\textbf{Student.} For $r>0$ I find $\partial_i\partial_j(1/r)=(3x_ix_j-r^2\delta_{ij})/r^5$, and the trace of that is zero. Yet the Laplacian of $1/r$ is supposed to be a delta function. Where did I lose it, and what do I lose in higher derivatives?

\textbf{Lecturer.} Both answers follow from one identity. We work in three dimensions, with $\mathbf r=(x_1,x_2,x_3)=(x,y,z)$, $r=|\mathbf r|$, $\mathbf n=\mathbf r/r$ and $\partial_i=\partial/\partial x_i$. Let $H_l(\mathbf r)$ be a polynomial, possibly complex, that is homogeneous of degree $l$ and harmonic, $\nabla^2H_l=0$. Replacing each $x_i$ by $\partial_i$ defines the operator $H_l(\nabla)$. The solid harmonics $\mathcal Y_{lm}(\mathbf r)=r^lY_{lm}(\mathbf n)$ are such polynomials; we take the $Y_{lm}$ orthonormal on the unit sphere, with the Condon--Shortley phase. Hobson's theorem states that, for a radial function $f$ smooth at $r>0$,
\begin{equation}\label{eq:hobson}
H_l(\nabla)f(r)=H_l(\mathbf r)\,D^lf(r),\qquad D=\frac1r\frac{d}{dr}.
\end{equation}
If $f$ is a smooth function of $r^2$ down to $r=0$, the theorem extends to the origin by continuity, because $D=2\,d/d(r^2)$.

\textbf{Student.} That has too few terms. The chain rule gives $\partial_if=x_iDf$, and then the product rule gives
\begin{equation}\label{eq:second}
\partial_i\partial_jf=x_ix_jD^2f+\delta_{ij}Df .
\end{equation}
You have dropped terms like the last one.

\textbf{Lecturer.} They cancel when the polynomial is harmonic. Use induction on $l$. For $l=0$ the polynomial is a constant and the theorem holds. For $l\ge1$ put $H^{(i)}=\partial_iH_l$. Each $H^{(i)}$ is homogeneous of degree $l-1$, and it is harmonic because $\partial_i$ commutes with $\nabla^2$. Euler's theorem for homogeneous functions gives $\sum_ix_iH^{(i)}=lH_l$. This polynomial identity survives the replacement of the $x_i$ by the commuting $\partial_i$. Applying the theorem for degree $l-1$, we obtain
\begin{equation}
\begin{aligned}
l\,H_l(\nabla)f&=\sum_i\partial_i\bigl[H^{(i)}(\mathbf r)\,D^{l-1}f\bigr]\\
&=(\nabla^2H_l)\,D^{l-1}f+\sum_ix_iH^{(i)}(\mathbf r)\,D^lf .
\end{aligned}
\end{equation}
Your extra terms are collected in $\nabla^2H_l$, which vanishes. The remaining sum is $lH_lD^lf$, and division by $l$ proves \eqref{eq:hobson}.

\textbf{Student.} Then I take $f=1/r$. Since $Dr^{-k}=-k\,r^{-k-2}$, I get, with $(-1)!!=1$,
\begin{equation}\label{eq:outside}
H_l(\nabla)\frac1r=(-1)^l(2l-1)!!\,\frac{H_l(\mathbf r)}{r^{2l+1}},\qquad r>0 .
\end{equation}
There is still no delta function.

\textbf{Lecturer.} That equation excludes the origin. To include it, we treat both sides as distributions. Our test functions $\varphi$ are smooth and, together with all their derivatives, decrease faster than any power of $1/r$. A locally integrable function $T$ of at most polynomial growth acts by $\langle T,\varphi\rangle=\int T\varphi\,d^3r$, without complex conjugation. The delta function and derivatives are defined by
\begin{equation}\label{eq:dist}
\langle\delta,\varphi\rangle=\varphi(0),\qquad
\langle\partial_iT,\varphi\rangle=-\langle T,\partial_i\varphi\rangle .
\end{equation}
Since $1/r$ is locally integrable, all its derivatives are now defined.

\textbf{Student.} But the right side of \eqref{eq:outside} grows like $r^{-l-1}$. For $l\ge2$ it is not absolutely integrable at the origin, so it does not yet define a distribution.

\textbf{Lecturer.} We define it by removing a ball centred on the origin and shrinking the ball. This is the spherical principal value,
\begin{equation}\label{eq:pv}
\Bigl\langle \mathrm P\frac{H_l}{r^{2l+1}},\varphi\Bigr\rangle
=\lim_{\eta\to0}\int_\eta^\infty r^{1-l}A(r)\,dr,\qquad
A(r)=\int H_l(\mathbf n)\,\varphi(r\mathbf n)\,d\Omega .
\end{equation}

\textbf{Student.} Why should that limit exist?

\textbf{Lecturer.} Because the angular integral removes the low powers of $r$. Let $Q$ be any homogeneous polynomial of degree $k$. By \eqref{eq:hobson}, $H_l(\nabla)e^{-r^2/2}=(-1)^lH_l\,e^{-r^2/2}$. Multiply by $Q$, integrate over space, and integrate by parts $l$ times:
\begin{equation}
\int_0^\infty r^{k+l+2}e^{-r^2/2}\,dr\int Q(\mathbf n)H_l(\mathbf n)\,d\Omega
=\int e^{-r^2/2}\,H_l(\nabla)Q\;d^3r .
\end{equation}
For $k<l$ we have $H_l(\nabla)Q=0$, while the radial integral is positive. Hence $H_l$ is orthogonal on the sphere to every polynomial of lower degree. For $k=l$, $H_l(\nabla)Q$ is a constant, the radial integral is $(2l+1)!!\sqrt{\pi/2}$, and the Gaussian on the right integrates to $(2\pi)^{3/2}$. Therefore
\begin{equation}\label{eq:pair}
H_l(\nabla)Q=\frac{(2l+1)!!}{4\pi}\int Q(\mathbf n)H_l(\mathbf n)\,d\Omega\qquad(k=l).
\end{equation}
Now Taylor's theorem writes $\varphi$ as a polynomial of degree below $l$ plus a remainder of order $r^l$. The polynomial drops out of $A$, so $|A(r)|\le Cr^l$ near the origin, with $C$ a constant. The integrand in \eqref{eq:pv} is bounded there by $Cr$, and the limit exists.

\textbf{Student.} Existence is not enough. Your principal value and the true derivative of $1/r$ could still differ by something concentrated at the origin.

\textbf{Lecturer.} We compare them by smoothing. The function $u_\epsilon=(r^2+\epsilon^2)^{-1/2}$, with $\epsilon>0$, is smooth in $r^2$, so \eqref{eq:hobson} holds for it everywhere, and
\begin{equation}
D^lu_\epsilon=(-1)^l(2l-1)!!\,(r^2+\epsilon^2)^{-l-1/2}.
\end{equation}
Acting on a test function gives
\begin{equation}
(-1)^l\int u_\epsilon\,H_l(\nabla)\varphi\;d^3r
=(-1)^l(2l-1)!!\int_0^\infty\frac{r^{l+2}A(r)}{(r^2+\epsilon^2)^{l+1/2}}\,dr .
\end{equation}
On the left, $u_\epsilon\le1/r$. On the right, the integrand is bounded by $r^{1-l}|A(r)|$, which is integrable by the estimate near the origin and the decay of $\varphi$. The dominated convergence theorem lets us take $\epsilon\to0$ under both integrals. As an identity of distributions,
\begin{equation}\label{eq:nodelta}
H_l(\nabla)\frac1r=(-1)^l(2l-1)!!\;\mathrm P\frac{H_l(\mathbf r)}{r^{2l+1}} .
\end{equation}
A harmonic derivative of $1/r$ adds no delta term to the spherical principal value.

\textbf{Student.} You seem to have proved that there are no delta functions at all.

\textbf{Lecturer.} The Laplacian corresponds to the polynomial $r^2$, which is not harmonic, so \eqref{eq:nodelta} does not cover it. The trace of your equation \eqref{eq:second} gives
\begin{equation}
\nabla^2u_\epsilon=r^2D^2u_\epsilon+3Du_\epsilon=-\frac{3\epsilon^2}{(r^2+\epsilon^2)^{5/2}} .
\end{equation}
Substitute $\mathbf r=\epsilon\mathbf t$. Since $\varphi$ is bounded, dominated convergence applies again:
\begin{equation}
\langle\nabla^2u_\epsilon,\varphi\rangle
=-3\int\frac{\varphi(\epsilon\mathbf t)\,d^3t}{(1+t^2)^{5/2}}
\;\longrightarrow\;-12\pi\varphi(0)\int_0^\infty\frac{t^2\,dt}{(1+t^2)^{5/2}} .
\end{equation}
The last integrand has the antiderivative $\tfrac13t^3(1+t^2)^{-3/2}$, so the integral is $1/3$. The left side equals $\langle u_\epsilon,\nabla^2\varphi\rangle$ and tends to $\langle1/r,\nabla^2\varphi\rangle$. Thus
\begin{equation}\label{eq:poisson}
\nabla^2\frac1r=-4\pi\delta(\mathbf r).
\end{equation}
Derivatives of distributions commute, because derivatives of test functions do. Apply $\nabla^2$ to \eqref{eq:nodelta} with $H_l=\mathcal Y_{lm}$, move it past $\mathcal Y_{lm}(\nabla)$, and use \eqref{eq:poisson}:
\begin{equation}\label{eq:main}
\nabla^2\,\mathrm P\frac{Y_{lm}(\mathbf n)}{r^{l+1}}
=-\frac{4\pi(-1)^l}{(2l-1)!!}\,\mathcal Y_{lm}(\nabla)\,\delta(\mathbf r).
\end{equation}
By \eqref{eq:dist}, moving the $l$ derivatives onto a test function cancels the factor $(-1)^l$, so this means
\begin{equation}\label{eq:action}
\Bigl\langle\mathrm P\frac{Y_{lm}}{r^{l+1}},\nabla^2\varphi\Bigr\rangle
=-\frac{4\pi}{(2l-1)!!}\,\bigl[\mathcal Y_{lm}(\nabla)\varphi\bigr](0).
\end{equation}

\textbf{Student.} And my second derivative?

\textbf{Lecturer.} Split its polynomial into a harmonic part and a multiple of $r^2$:
\begin{equation}
x_ix_j=\bigl(x_ix_j-\tfrac13\delta_{ij}r^2\bigr)+\tfrac13\delta_{ij}r^2 .
\end{equation}
The bracket has Laplacian $2\delta_{ij}-2\delta_{ij}=0$, so \eqref{eq:nodelta} applies to it with $l=2$. Equation \eqref{eq:poisson} handles the rest:
\begin{equation}\label{eq:dipole}
\partial_i\partial_j\frac1r=\mathrm P\frac{3x_ix_j-r^2\delta_{ij}}{r^5}-\frac{4\pi}{3}\,\delta_{ij}\,\delta(\mathbf r).
\end{equation}
Your calculation found the traceless part. The delta term supplies the trace, $-4\pi\delta(\mathbf r)$.

\textbf{Student.} You chose to remove a ball. Would another shape change the $4\pi/3$?

\textbf{Lecturer.} It can. Remove instead the region $r<\eta\,b(\mathbf n)$, with $b$ positive and continuous. For $l=2$ the radial measure is $dr/r$, and its integral from $\eta b$ to $\eta$ is $-\ln b$. As $\eta\to0$, the test function between the two surfaces tends to $\varphi(0)$, so the new principal value is
\begin{equation}
\mathrm P_b\frac{H_2}{r^5}=\mathrm P\frac{H_2}{r^5}-\delta(\mathbf r)\int H_2(\mathbf n)\ln b(\mathbf n)\,d\Omega .
\end{equation}
Take $H_2=3z^2-r^2$ and $\ln b=\kappa\,(3n_z^2-1)$, with $\kappa$ real. The angular integral is $16\pi\kappa/5$, and the delta coefficient in $\partial_z^2(1/r)$ becomes $-4\pi/3+16\pi\kappa/5$. The sum of the two terms is unchanged. The coefficient in \eqref{eq:dipole} therefore belongs with the spherical prescription.

\textbf{Student.} I want to see these terms come out of ordinary integrals, with numbers.

\textbf{Lecturer.} Put a titanium nucleus at the origin and centre on it a model s function, the normalized Gaussian $\chi_{00}=(2a/\pi)^{3/4}e^{-ar^2}$ with $a>0$. The normalized spherical Gaussians with the same exponent are
\begin{equation}
\chi_{lm}=N_l\,\mathcal Y_{lm}(\mathbf r)\,e^{-ar^2},\qquad
N_l^2=4\pi\Bigl(\frac{2a}{\pi}\Bigr)^{3/2}\frac{(4a)^l}{(2l+1)!!},
\end{equation}
where $N_l>0$ follows from $N_l^2\int_0^\infty r^{2l+2}e^{-2ar^2}dr=1$. Since $D^le^{-ar^2}=(-2a)^le^{-ar^2}$, Hobson's theorem generates them all from the s function:
\begin{equation}
\chi_{lm}=(-1)^l\sqrt{\frac{4\pi}{(2l+1)!!\,a^l}}\;\mathcal Y_{lm}(\nabla)\,\chi_{00}.
\end{equation}
Inserting $\mathcal Y_{20}=\sqrt{5/(16\pi)}\,(2z^2-x^2-y^2)$ and $\mathcal Y_{30}=\sqrt{7/(16\pi)}\,z(2z^2-3x^2-3y^2)$ gives a d and an f function:
\begin{equation}
\begin{aligned}
\chi_{20}&=k_d\,(2\partial_z^2-\partial_x^2-\partial_y^2)\chi_{00},&k_d&=\frac{1}{2\sqrt3\,a},\\
\chi_{30}&=k_f\,\partial_z(2\partial_z^2-3\partial_x^2-3\partial_y^2)\chi_{00},&k_f&=-\frac{1}{2\sqrt{15}\,a^{3/2}} .
\end{aligned}
\end{equation}
Now use $\varphi=\chi_{lm}^*$ in \eqref{eq:action}, and call the left side $J_l$. The product rule, Euler's theorem and $\nabla^2\mathcal Y_{lm}=0$ give $\nabla^2\chi_{lm}=[4a^2r^2-2a(2l+3)]\chi_{lm}$. After the angular integration,
\begin{equation}\label{eq:J}
J_l=N_l\int_0^\infty r\,\bigl[4a^2r^2-2a(2l+3)\bigr]e^{-ar^2}\,dr .
\end{equation}

\textbf{Student.} The d and f functions vanish at the nucleus. A source concentrated there should give zero for them.

\textbf{Lecturer.} The source contains $l$ derivatives. At the origin they select the Taylor term of degree $l$, which is $N_l\mathcal Y_{lm}^*$. By \eqref{eq:pair}, $\mathcal Y_{lm}(\nabla)\mathcal Y_{lm}^*=(2l+1)!!/(4\pi)$, so the right side of \eqref{eq:action} is $-(2l+1)N_l$.

Assume the exponent $a=0.6\,a_0^{-2}$, with $a_0$ the Bohr radius; the numbers that follow belong to this model basis. Then $k_d=0.481\,a_0^2$ and $k_f=-0.278\,a_0^3$. Numerical quadrature of \eqref{eq:J} compares with the delta term as follows, all entries being in units of $a_0^{-l-3/2}$:
\begin{center}
\begin{tabular}{lcccc}
function & $l$ & $N_l$ & $J_l$ by quadrature & $-(2l+1)N_l$\\
\hline
s & 0 & $1.722$ & $-1.722$ & $-1.722$\\
d & 2 & $1.067$ & $-5.337$ & $-5.337$\\
f & 3 & $0.6250$ & $-4.375$ & $-4.375$
\end{tabular}
\end{center}

\textbf{Student.} So the Laplacian taken at $r>0$, where $Y_{lm}/r^{l+1}$ is harmonic, would have predicted zero in every row.

\textbf{Lecturer.} Yes. The whole of each integral, $-5.337\,a_0^{-7/2}$ for the d function and $-4.375\,a_0^{-9/2}$ for the f function, is the contribution of the point source in \eqref{eq:main}.

Each curve in the figure levels off at a nonzero value as the removed ball shrinks, even for the d and f functions, which vanish at the nucleus. The curves show the integral \eqref{eq:J} with its lower limit raised to the radius $\eta$ of the ball, for the s, d and f functions at $a=0.6\,a_0^{-2}$. At $\eta=0$ they reach the marked values $-(2l+1)N_l$ given by the delta term.

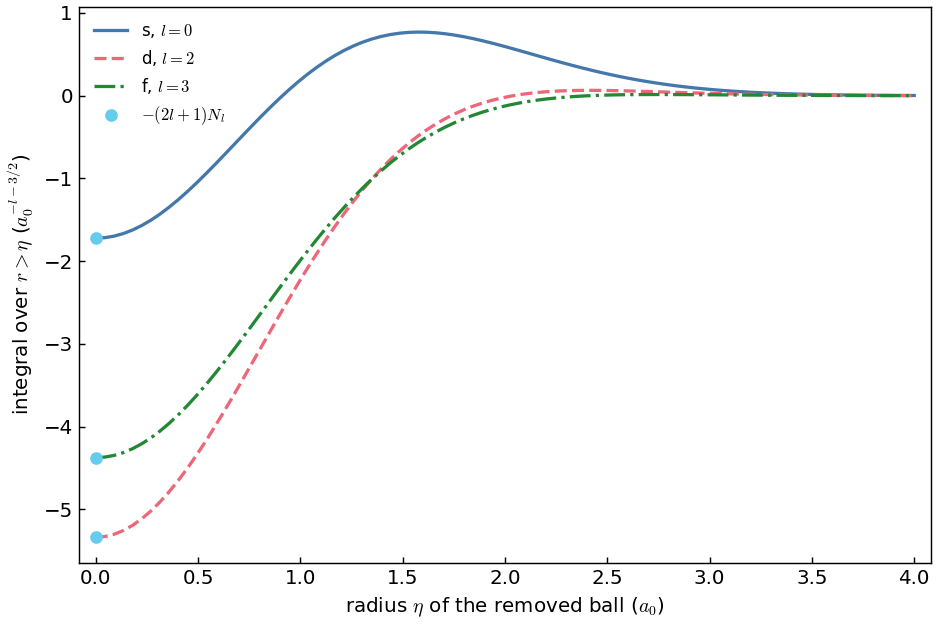

